# Stage count and first-order crosstalk of a Benes switch

A Benes network joins $N$ input waveguides to $N$ output waveguides through columns of two-by-two switch cells. For $N$ a power of two it has $2\log_2N-1$ columns and $N\log_2N-N/2$ cells, and it can set up any one-to-one pattern of connections. If every cell has the leakage ratio $e$, all inputs carry the same power and the leaked contributions add incoherently, the crosstalk-to-signal ratio at each output is $(2\log_2N-1)e$ to first order in $e$.

## 1. Conventions and premises

A **cell** has an upper and a lower input and an upper and a lower output. In the **bar** state it connects upper to upper and lower to lower. In the **cross** state it connects upper to lower and lower to upper. A **stage** is a column of cells, and a **link** is a waveguide from a cell output in one stage to a cell input in the next.

Light that passes a cell in the direction selected by its state takes a **through step**. Light that reaches the other output takes a **leak step**. A **path** is any sequence of steps and links from a network input to a network output. The **route** of an input is the path that starts there and consists of through steps alone.

Field amplitudes are normalised so that their squared magnitude is a power. A power ratio $x$ is expressed in decibels as $10\log_{10}x$. The letter $e$ denotes the leakage ratio, the exponential function is written $\exp$, and $\mathrm{i}$ is the imaginary unit.

The derivation uses six premises.

**P1. Size.** The port count is $N=2^n$, with $n$ a positive integer.

**P2. Cells.** All cells are linear, passive and free of reflections. A through step transmits the fraction $t$ of the power and a leak step the fraction $te$, with the same $t$ and $e$ in both states. The matrices that take the two input fields to the two output fields are

$$
U_{\text{bar}}=\sqrt t\begin{pmatrix}1&\mathrm{i}\sqrt e\\ \mathrm{i}\sqrt e&1\end{pmatrix},\qquad
U_{\text{cross}}=\sqrt t\begin{pmatrix}\mathrm{i}\sqrt e&1\\ 1&\mathrm{i}\sqrt e\end{pmatrix}.
\tag{1}
$$

Thus $e$ is the ratio of leaked power to through power. Both matrices satisfy $U^\dagger U=t(1+e)\,\mathbb{1}$, so passivity requires $t(1+e)\le1$.

**P3. Links.** Each link multiplies the field by a phase factor $\exp(\mathrm{i}\theta)$ that is constant over the bandwidth of the light. All links have the same loss, which is counted in $t$. Links exchange no light with each other, including where they cross.

**P4. Full, equal loading.** Every input carries the same mean power $P$.

**P5. Mutually incoherent inputs.** For the fields $a_j$ and $a_{j'}$ at two different inputs, the time average of $a_ja_{j'}^*$ is zero.

**P6. Phase averaging.** The link phases $\theta$ are independent and uniformly distributed between $0$ and $2\pi$, and output powers are averaged over them.

The term **incoherent crosstalk** means crosstalk evaluated under both P5 and P6. Premise P5 removes interference between different sources, and P6 removes interference between different paths from one source.

## 2. Construction, stage count and cell count

The network $B_N$ is defined recursively. The smallest one, $B_2$, is a single cell. For $N\ge4$, $B_N$ consists of three parts:

1. A first stage of $N/2$ cells, numbered $c=0,\dots,N/2-1$. Cell $c$ receives network inputs $2c$ and $2c+1$ at its upper and lower input.
2. Two copies of $B_{N/2}$ side by side, called the upper and the lower subnetwork. The upper output of first-stage cell $c$ feeds input $c$ of the upper subnetwork, and its lower output feeds input $c$ of the lower subnetwork.
3. A last stage of $N/2$ cells, wired as the mirror image of the first. Cell $c$ receives output $c$ of the upper subnetwork at its upper input and output $c$ of the lower subnetwork at its lower input. It drives network outputs $2c$ and $2c+1$.

Each cell of the two outer stages therefore has one link to each subnetwork.

### Stages

Let $S_n$ be the number of stages for $N=2^n$. The two subnetworks lie in parallel and occupy the same columns, so one level of recursion adds the two outer stages:

$$
S_n=S_{n-1}+2,\qquad S_1=1.
$$

Going from $S_1$ to $S_n$ takes $n-1$ such steps, which gives $S_n=1+2(n-1)$. Writing $S$ for $S_n$,

$$
\boxed{S=2\log_2N-1.}
\tag{2}
$$

Every link joins one stage to the next, so every path passes through $S$ cells, one in each stage.

### Cells

Let $C_n$ be the number of cells. The two subnetworks contain $2C_{n-1}$ cells, and the two outer stages add $2\times N/2=2^n$:

$$
C_n=2C_{n-1}+2^n,\qquad C_1=1.
$$

Dividing by $2^n$ turns this into an arithmetic progression:

$$
\frac{C_n}{2^n}=\frac{C_{n-1}}{2^{n-1}}+1,\qquad \frac{C_1}{2}=\frac12 .
$$

Hence $C_n/2^n=n-\tfrac12$. Writing $C$ for $C_n$,

$$
\boxed{C=N\log_2N-\frac N2.}
\tag{3}
$$

This equals $SN/2$, the count for $S$ stages of $N/2$ cells each.

## 3. Every permutation can be routed

A connection pattern is a permutation that assigns a different output to each input. The proof that $B_N$ can realise all permutations is an induction on $n$. For $N=2$ the two permutations are the bar state and the cross state.

Suppose that $B_{N/2}$ realises every permutation of its ports, and take any permutation of $N$ ports. Each of its $N$ connections has to be assigned to the upper or the lower subnetwork. Because an outer cell has one link to each subnetwork, the assignment must obey two rules:

- Two connections that share a first-stage cell use different subnetworks.
- Two connections that share a last-stage cell use different subnetworks.

Represent each connection by a point. Join two points by an input edge if they share a first-stage cell, and by an output edge if they share a last-stage cell. Every point then has one edge of each kind. Following the edges from any point, we alternate between the two kinds and, since the number of points is finite, return to the start. The points therefore fall into closed loops, and the alternation makes the length of each loop even. Two connections that share both outer cells form a loop of length two.

Walk around each loop and label its points alternately "upper" and "lower". The even length makes the labelling consistent when the loop closes. Every edge now joins points with different labels, so both rules are met, and the labels fix the states of all outer cells.

Each subnetwork receives one connection from every first-stage cell and delivers one to every last-stage cell. Its task is thus a permutation of $N/2$ ports, which it can realise by the induction hypothesis. This proves that $B_N$ realises every permutation when all cell states may be chosen afresh for each one, the property called **rearrangeably non-blocking**.

## 4. From fields to a sum of path powers

Fix the states of all cells. Consider a path $p$ with $q_p$ leak steps and $S-q_p$ through steps. By Eq. (1), each through step multiplies the field by $\sqrt t$ and each leak step by $\mathrm{i}\sqrt{te}$. By P3 the links add a phase $\Phi_p$, the sum of the link phases along the path. The amplitude transmission of the path is

$$
A_p=t^{S/2}\left(\mathrm{i}\sqrt e\right)^{q_p}\exp(\mathrm{i}\Phi_p).
\tag{4}
$$

By linearity, the field at output $k$ is the sum over all inputs $j$ and all paths from $j$ to $k$:

$$
b_k=\sum_j a_j\sum_{p:\,j\to k}A_p .
$$

Take the squared magnitude and average over time, denoted by an overbar. Premise P5 removes the products of fields from different inputs. With $P_j$ the mean power at input $j$,

$$
\overline{|b_k|^2}=\sum_jP_j\,\Bigl|\sum_{p:\,j\to k}A_p\Bigr|^2 .
\tag{5}
$$

The remaining square contains cross terms $A_pA_{p'}^*$ between different paths from the same input, each proportional to $\exp[\mathrm{i}(\Phi_p-\Phi_{p'})]$. A cell offers one step from a given input port to a given output port, so two different paths with the same ends must differ in at least one link. The phase $\theta$ of that link appears once in $\Phi_p-\Phi_{p'}$. By P6 it can be averaged independently of the other phases, and

$$
\frac1{2\pi}\int_0^{2\pi}\exp(\pm\mathrm{i}\theta)\,d\theta=0 .
$$

All cross terms therefore vanish in the average, leaving the terms $|A_p|^2=t^Se^{q_p}$. The mean output power is

$$
P_k^{\text{out}}=t^S\sum_{p\ \text{ending at}\ k}P_{j(p)}\,e^{q_p},
\tag{6}
$$

where $j(p)$ is the input at which path $p$ starts. Equation (6) reduces the crosstalk calculation to counting paths by their number of leak steps.

## 5. First-order crosstalk

### The routes fill the network

The through steps of a stage map its $N$ input ports one-to-one onto its $N$ output ports. The links between two stages also form a one-to-one map. The $N$ routes therefore occupy the $N$ links between any two neighbouring stages, one route per link. It follows that **every cell is traversed by two different routes**, whatever permutation is set.

Choose an output $k$. Call the input $v$ whose route ends there the **victim**. In stage $s$ the victim's route shares a cell with the route of another input, which we call $j_s$. The list $j_1,\dots,j_S$ may name an input more than once, but it does not contain $v$.

### The path with no leak step

Trace backwards from output $k$, taking the through step in every cell. This follows the victim's route and is the single path with $q_p=0$. Its power is the signal:

$$
P_{\text{sig}}=t^SP_v .
\tag{7}
$$

### The paths with one leak step

Trace backwards again, but take the leak step in stage $s$. The path follows the victim's route from the output back to that stage, and then moves to the other input port of the cell. That port lies on the route of $j_s$, and the remaining through steps follow this route back to input $j_s$. Each choice of $s$ gives one path, so $S$ paths have $q_p=1$.

In the forward direction, the light on such a path takes $s-1$ through steps, one leak step and $S-s$ further through steps. It delivers the power

$$
P_{j_s}\;t^{s-1}\cdot te\cdot t^{S-s}=t^S\,e\,P_{j_s}.
$$

The factor $t^S$ does not depend on $s$: light that leaks early suffers most of its loss after the leak, and light that leaks late suffers it before.

Define the **first-order crosstalk** $X_1$ as the total power on the one-leak paths divided by the signal power. Summing over the stages and dividing by Eq. (7) gives

$$
X_1=e\sum_{s=1}^{S}\frac{P_{j_s}}{P_v}.
\tag{8}
$$

Under P4 every power ratio in the sum equals one. With Eq. (2),

$$
\boxed{X_1=Se=(2\log_2N-1)\,e.}
\tag{9}
$$

In decibels,

$$
10\log_{10}X_1=10\log_{10}e+10\log_{10}(2\log_2N-1).
\tag{10}
$$

Equation (9) holds under P1 to P6, for every output and every permutation. The transmission $t$ has cancelled because the signal and the leaked light pass the same number of cells. Doubling the port count adds two stages and therefore adds $2e$ to $X_1$.

Equation (8) was obtained without P4, so it also covers unequal loading. If some inputs are dark and the others carry equal power, each stage with a dark partner drops out of the sum, and $X_1\le Se$ for a lit victim. If no input is stronger than $r$ times the victim, each term is at most $r$, and

$$
X_1\le rSe .
\tag{11}
$$

## 6. The size of the higher orders

The backward trace also counts the paths with several leak steps. At each of the $S$ cells it meets, the trace has two choices, the through step or the leak step. Each sequence of choices ends at some input and defines a different path. The number of paths with $q$ leak steps is thus the number of ways to choose $q$ stages out of $S$, the binomial coefficient $\binom Sq$.

Under P4 all these paths start with the same power. Equation (6) and the binomial theorem give

$$
P_k^{\text{out}}=t^SP\sum_{q=0}^{S}\binom Sq e^q=t^SP\,(1+e)^S .
$$

This agrees with the power balance of Eq. (1), in which each stage passes the fraction $t(1+e)$ of the total power.

Define the **all-order crosstalk** $X$ as the power on all paths other than the victim's route, divided by the signal power. Then

$$
X=(1+e)^S-1 .
\tag{12}
$$

From second order onwards, $X$ includes any light from the victim's own input that leaves its route and later rejoins it. All one-leak paths start at other inputs, so the part of $X$ that comes from other inputs lies between $X_1$ and $X$.

For $N=2$ there is one stage and $X=X_1$. For $N\ge4$, apply Taylor's theorem with the Lagrange remainder to $(1+e)^S$:

$$
X=Se+\frac{S(S-1)}2\,e^2\,(1+\xi)^{S-2},\qquad 0<\xi<e .
$$

Subtracting $X_1=Se$, dividing by it and inserting the two limits of $\xi$ bounds the relative correction:

$$
\frac{(S-1)e}{2}\le\frac{X-X_1}{X_1}\le\frac{(S-1)e}{2}\,(1+e)^{S-2}.
\tag{13}
$$

The first-order result therefore underestimates $X$, by a relative amount that approaches $(S-1)e/2$ when $Se\ll1$.

## 7. First-order crosstalk at fixed link phases

Now keep P1 to P5 and drop the average P6, so that the network has one definite set of link phases. By Eq. (5), two one-leak paths interfere if they start at the same input. This happens when one route meets the victim's route in more than one cell.

### Two routes share at most two cells

Call stages $s$ and $S+1-s$, with $s<n$, a **mirror pair**. There are $n-1$ mirror pairs, and the middle stage $s=n$ belongs to none. We show by induction that two routes share at most two cells, and that two shared cells lie in a mirror pair.

In $B_2$ there is a single cell, so the claim holds. In a larger network there are two cases. If the routes use different subnetworks, they share no inner cell, which leaves the first and last stages, a mirror pair. If they use the same subnetwork, they share no outer cell, because an outer cell has one link to each subnetwork. The induction hypothesis then applies inside that subnetwork, whose mirror pairs are also mirror pairs of the whole network.

Let $m$ be the number of inputs whose routes meet the victim's route twice. Each takes up one mirror pair, so $m\le n-1$. The remaining $S-2m$ stages belong to inputs that meet the victim once.

The value $m=n-1$ is reached when all cells are in the bar state. By induction on the construction of Section 2, this setting connects every input to the output of the same number. Two routes that share first-stage cell $c$ then also share last-stage cell $c$. The same holds in each subnetwork that the victim enters, which gives one twice-met input for each mirror pair.

### Range and spread

An input met once contributes $e$ to the crosstalk ratio. An input met twice contributes two fields that, by Eq. (4), have equal magnitude and some phase difference $\varphi$. Together they give

$$
e\,\bigl|1+\exp(\mathrm{i}\varphi)\bigr|^2=2e\,(1+\cos\varphi).
$$

Adding the $S-2m$ single contributions and the $m$ double ones yields

$$
X_1^{\text{fix}}=e\Bigl(S+2\sum_{l=1}^{m}\cos\varphi_l\Bigr).
\tag{14}
$$

The two paths of pair $l$ differ between the two meetings, where one follows the victim's route and the other follows the interfering route. Hence $\varphi_l$ contains the phase of a link on that interfering route. Since each link carries one route, this phase appears in no other $\varphi_{l'}$. The $\varphi_l$ can therefore take any values independently of each other.

Each cosine ranges from $-1$ to $1$, so $X_1^{\text{fix}}$ ranges from $(S-2m)e$ to $(S+2m)e$. With $m\le n-1$ and $S=2n-1$,

$$
e\le X_1^{\text{fix}}\le(4\log_2N-3)\,e .
\tag{15}
$$

Both limits are reached in the all-bar setting for suitable phases. Because $4n-3<2(2n-1)$, the worst case is less than twice the incoherent value.

If the link phases are drawn as in P6, the $\varphi_l$ are independent and uniform. Each term $2\cos\varphi_l$ then has mean zero and variance 2. The mean of Eq. (14) is $Se$, which recovers Eq. (9), and its standard deviation is

$$
\sigma=e\sqrt{2m}.
\tag{16}
$$

## 8. Numerical illustration: a 64 × 64 switch with nested cells

Take a model switch with 64 inputs and 64 outputs that obeys P1 to P6. Each cell is a nested element, built from Mach–Zehnder interferometers placed inside an outer interferometer. It has two inputs and two outputs and counts as one cell, and its inner structure enters through $e$ and $t$.

The leaked power of a cell is assumed to lie 50 dB below its through power. The leakage is thus -50 dB per cell, so that $e$ = 1.0 × 10⁻⁵. The assumed loss is 0.5 dB per stage, so that $t$ = 0.891. These values satisfy the passivity condition, and the results below belong to this model. Every input carries 1 mW, and the design target is a crosstalk of at most -35 dB.

**Size.** Here $\log_2N$ = 6. Equation (2) gives **11 stages**, each of 32 cells, and Eq. (3) gives **352 cells** in total.

**Incoherent crosstalk.** Equation (9) gives $X_1$ = 1.10 × 10⁻⁴. In the form of Eq. (10), the stages add 10.4 dB to the leakage of one cell, for a first-order crosstalk of **-39.6 dB**. The loss along a route is 5.5 dB, so each output receives a signal of 0.282 mW and a first-order crosstalk power of 31.0 nW.

**Higher orders.** By Eq. (12), all paths with two or more leak steps together add 5.5 × 10⁻⁹ to the crosstalk ratio. This is a relative correction of 5.0 × 10⁻⁵, within the bounds of Eq. (13).

**Fixed phases.** In the all-bar setting, $m$ = 5 inputs meet each victim twice. By Eq. (15), the first-order crosstalk then lies between -50.0 dB and -36.8 dB, depending on the link phases. By Eq. (16), its standard deviation over the phases is 29 percent of the mean, on a linear power scale.

**Margin.** The incoherent first-order crosstalk is 4.6 dB below the target. By Eq. (11), it still meets the target if the input powers differ from each other by up to that margin. With equal input powers, the first-order crosstalk stays at least 1.8 dB below the target for every permutation and every set of link phases.

How far can the switch grow before its first-order crosstalk exceeds the target? The plot shows the incoherent value of Eq. (9) and the fixed-phase limits of Eq. (15) against $N$, for equal input powers and a leakage of -50 dB per cell; only powers of two correspond to actual networks. The incoherent value rises slowly and stays below the -35 dB target over the whole range shown, whereas the worst case over the link phases meets it only for networks up to $N$ = 256.

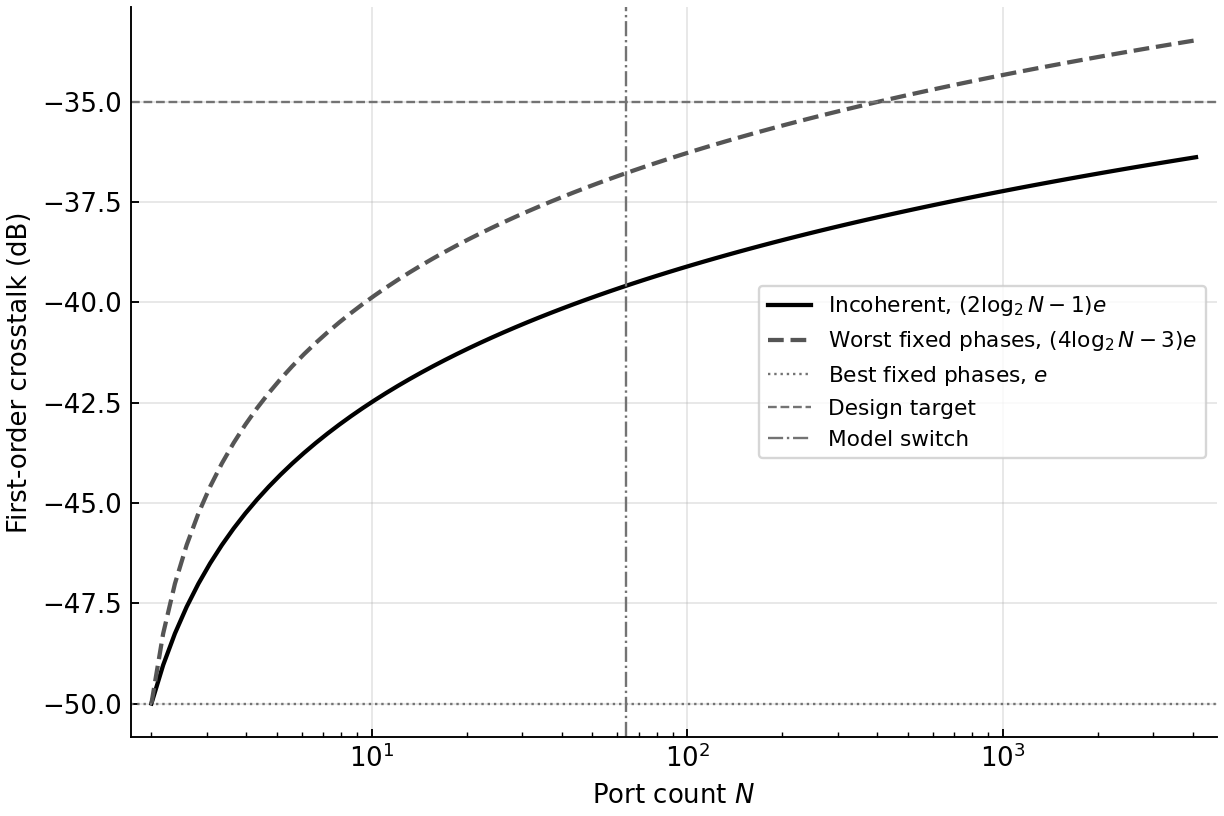

